VOID GROWTH UNDER BIPOLAR PULSES WITH PARTIAL HEALING
Margin comments on the failure-time formula

The statement under comment:

  t_fail = L_crit / (b J),  J = r j₊ − γ (1 − r) j₋,  for J > 0.

A void in a metal line lengthens at the rate b j₊ during the forward part of each cycle and shortens at the rate γ b j₋ during the reverse part. The line has failed when the void length L reaches L_crit. The formula is the limit of a short cycle period τ at fixed r, j₊ and j₋. For J ≤ 0 the void has no net growth from cycle to cycle.

[1] At “forward” and “reverse”

Forward is the current direction that lengthens the void under watch. The symbols j₊ and j₋ are magnitudes of current density, both positive, and the minus sign in J carries the direction. The forward duty r lies between 0 and 1, so a cycle has a forward time rτ and a reverse time (1 − r)τ.

[2] At “the rate b j”

Four premises stand behind this phrase. The coefficient b is the same in both phases, so the temperature is held constant. It does not depend on L, so no back-stress builds up. The void can start to open at t = 0, so no nucleation time is counted. A void that has closed reopens as soon as forward current returns.

Since b j is a velocity, b has the unit (m/s)/(A/m²) = m³/(A s).

[3] At “efficiency γ”

The efficiency multiplies the refilling rate, and it is taken between 0 and 1. It is not the fraction of the void that is refilled per cycle: that fraction also depends on the two durations, the two current densities and the length already reached.

The two end values show which average of the current sets the life.

  γ = 0:  J = r j₊, the average of the forward current alone.
  γ = 1:  J = r j₊ − (1 − r) j₋, the average of the signed current.

For γ in between, J lies between these two averages, because it is linear in γ.

[4] At “each cycle”: the model with one void and two phases

One length L and two constant-current phases suffice to hold both growth and healing. Let the forward phase come first and let L(0) = 0. The phases change L by

  forward:  +A,  A = b j₊ r τ
  reverse:  −B,  B = γ b j₋ (1 − r) τ

and the whole cycle changes it by

  Δ = A − B = b τ [r j₊ − γ (1 − r) j₋] = b τ J.

For J > 0 we have A > B, so the void never closes after the first forward phase has begun, and the steps add without interruption:

  length at the end of cycle n:  nΔ
  peak length in cycle n:  nA − (n − 1)B = A + (n − 1)Δ.

The model is thereby solved in closed form. Dividing L_crit by the mean rate Δ/τ = b J gives the formula for t_fail.

[5] The same model with numbers

Take a model metal line in the role of an aluminium test line. No measured property of aluminium enters, and the results belong to the model. The test conditions are r = 0.6, j₊ = 2 × 10⁶ A/cm², j₋ = 10⁶ A/cm² and τ = 10000 s. The assumed parameters are b = 5 × 10⁻²² m³/(A s), γ = 0.5 and L_crit = 200 nm.

Then J = 1.00 × 10⁶ A/cm². The forward step is A = 60 nm, the healing step is B = 10 nm, and the net step is Δ = 50 nm.

  cycle 1:  peak 60 nm,  end 50 nm
  cycle 2:  peak 110 nm,  end 100 nm
  cycle 3:  peak 160 nm,  end 150 nm
  cycle 4:  peak 210 nm,  end 200 nm

The formula gives t_fail = 40000 s, which is 4 periods. At the end of cycle 4 the model has the length L_crit, so a reading taken at cycle ends agrees with the formula exactly. The peak of cycle 4, however, lies above L_crit. The void has therefore crossed the limit before that reading.

[6] At “reaches L_crit”: two different clocks

Clock one reads L at cycle ends. It reports failure at nτ, where n is the least whole number with nΔ ≥ L_crit. This time is at least t_fail and exceeds it by less than τ. It equals t_fail when L_crit is a whole multiple of Δ.

Clock two watches L continuously and stops at the first crossing. The crossing falls in a forward phase, since L rises in no other. Let m be the least whole number, zero included, with A + mΔ ≥ L_crit. Then m full cycles pass, and the length still missing is x = L_crit − mΔ, with 0 < x ≤ A. It is covered at the forward rate b j₊:

  t_cross = mτ + x/(b j₊).

In the example m = 3 and x = 50 nm, so t_cross = 35000 s. That is 5000 s earlier than the formula.

The plot below shows the void length L(t) and the mean growth b J t for the line of [5], with τ = 10000 s and all other values as given there. The void length first meets L_crit during the forward phase of cycle 4, at t_cross = 35000 s. The mean growth touches L(t) at the cycle ends and reaches L_crit only at t_fail = 40000 s, when healing has just brought the void back to that length.

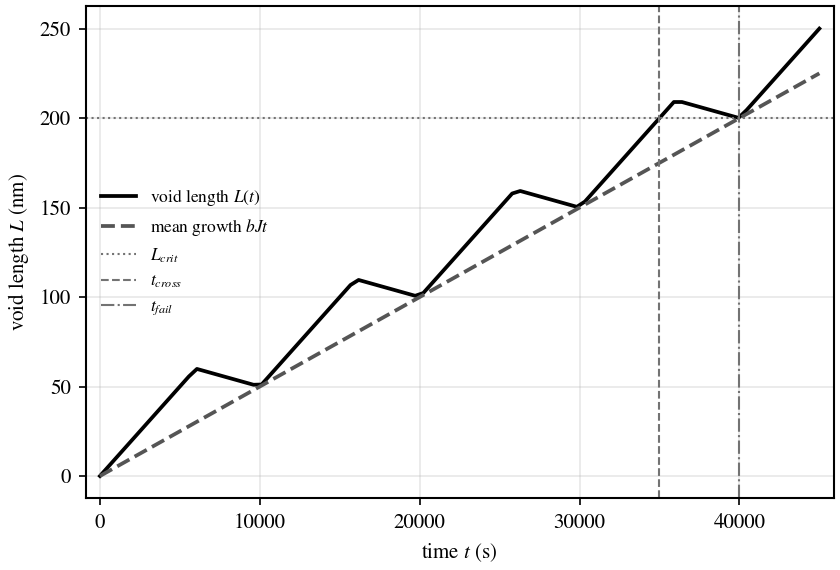

[7] At “short period”: how the two clocks come together

Insert L_crit = mΔ + x and Δ = b τ J into the formula. It becomes t_fail = mτ + x/(b J), and subtraction gives

  t_fail − t_cross = (x/b)(1/J − 1/j₊).

For r < 1 we have J ≤ r j₊ < j₊, so the difference is positive: with forward current first, the crossing comes before the time given by the formula. With x ≤ A = b j₊ r τ the difference is bounded,

  0 < t_fail − t_cross ≤ r τ (j₊/J − 1).

The bound is proportional to τ and vanishes with it. The error of clock one is less than τ and vanishes too. This proves the formula as the short-period limit for both definitions of failure.

In the example the bound is 6000 s. If the period is cut to 100 s with everything else kept, the crossing comes 50 s before t_fail.

If the reverse phase comes first, it finds no void to refill. The whole history is then shifted by (1 − r)τ, and this shift vanishes with τ as well.

[8] Reading γ back from a measured life

Solving the formula for the efficiency gives

  γ = [r j₊ − L_crit/(b t_fail)] / [(1 − r) j₋].

Suppose t_cross is inserted where t_fail belongs. Since t_cross is shorter when forward current comes first, L_crit/(b t) comes out too large and γ too small. With the numbers of [5], t_cross returns an apparent efficiency of 0.143 in place of 0.5. The model has not changed; a continuous clock has been combined with a cycle-averaged formula.

[9] Why the life becomes sensitive near balance

Differentiate ln t_fail with respect to ln γ at fixed currents and duty:

  ∂ ln t_fail / ∂ ln γ = γ (1 − r) j₋ / J = B/Δ.

A small relative error in γ is multiplied by the ratio of healing step to net step. In the example the factor is 0.200. With j₋ raised to 5 × 10⁶ A/cm² it is 5. As J falls to zero from above at fixed nonzero healing, the factor grows without bound, and so does t_fail.

[10] At “J ≤ 0”: no net growth, yet a peak remains

Setting J = 0 gives the balance in two useful forms:

  at fixed duty:  j₋ = r j₊ / [γ (1 − r)]
  at fixed currents:  r = γ j₋ / (j₊ + γ j₋).

For the model line the first gives j₋ = 6.00 × 10⁶ A/cm² at the set duty. The second gives r = 0.200 at the set currents.

Below balance the formula must not be continued to a negative time. A void cannot have negative length, so the reverse step ends when L = 0, and the cycle map is

  L → max(0, L + A − B).

Starting from L = 0 with B ≥ A, every cycle ends at L = 0 and every peak equals A. Take j₋ = 8 × 10⁶ A/cm². The void grows to 60 nm and closes 3000 s after reversal, within a reverse phase of 4000 s.

The surviving peak matters when pulses are long. If A ≥ L_crit, the line fails in the first forward phase, at t = L_crit/(b j₊), whatever the sign of J. With the same currents and a period of 40000 s, the forward phase could add 240 nm. The limit is crossed after 20000 s, before any healing has begun.

The complete condition for the watched void to stay below L_crit is therefore J ≤ 0 together with b j₊ r τ < L_crit.

[11] At “no net growth”: the other end of the line

Reverse current refills the watched void. Let a second void be possible at the other end, with the same b, γ and L_crit but with the directions exchanged. Its bracket is

  J′ = (1 − r) j₋ − γ r j₊.

Add the two brackets:

  J + J′ = (1 − γ) [r j₊ + (1 − r) j₋].

For γ < 1 the sum is positive, so at least one bracket is positive. Partial healing cannot stop net growth at both ends. For γ = 1 the brackets are opposite numbers, and both vanish when r j₊ = (1 − r) j₋.

Return to j₋ = 8 × 10⁶ A/cm² and τ = 10000 s, where the watched end has no net growth. At the other end J′ = 2.60 × 10⁶ A/cm². The first forward phase finds no void there. The first reverse phase opens 160 nm, the next forward phase refills 30 nm, and the next reverse phase carries the void across L_crit at t = 17750 s. This is earlier than the 35000 s of the line in [5]. The stronger reverse current has moved the failure to the other end and shortened the life of the line.

[12] The model and the general statement side by side

  J > 0, cycle-end reading: the formula is exact when L_crit = nΔ; otherwise the reading is late by less than τ.
  J > 0, continuous reading: failure is early by at most r τ (j₊/J − 1).
  J > 0, τ → 0: both readings give L_crit/(b J).
  J ≤ 0, A < L_crit: the watched void never reaches L_crit.
  J ≤ 0, A ≥ L_crit: failure occurs in the first forward phase, at L_crit/(b j₊).

These five lines hold when the forward phase comes first and the void starts at zero length and obeys the premises of [2]. They concern one end of the line; the other end needs the same check with J′, with the two phases exchanged and time counted from the start of the first reverse phase.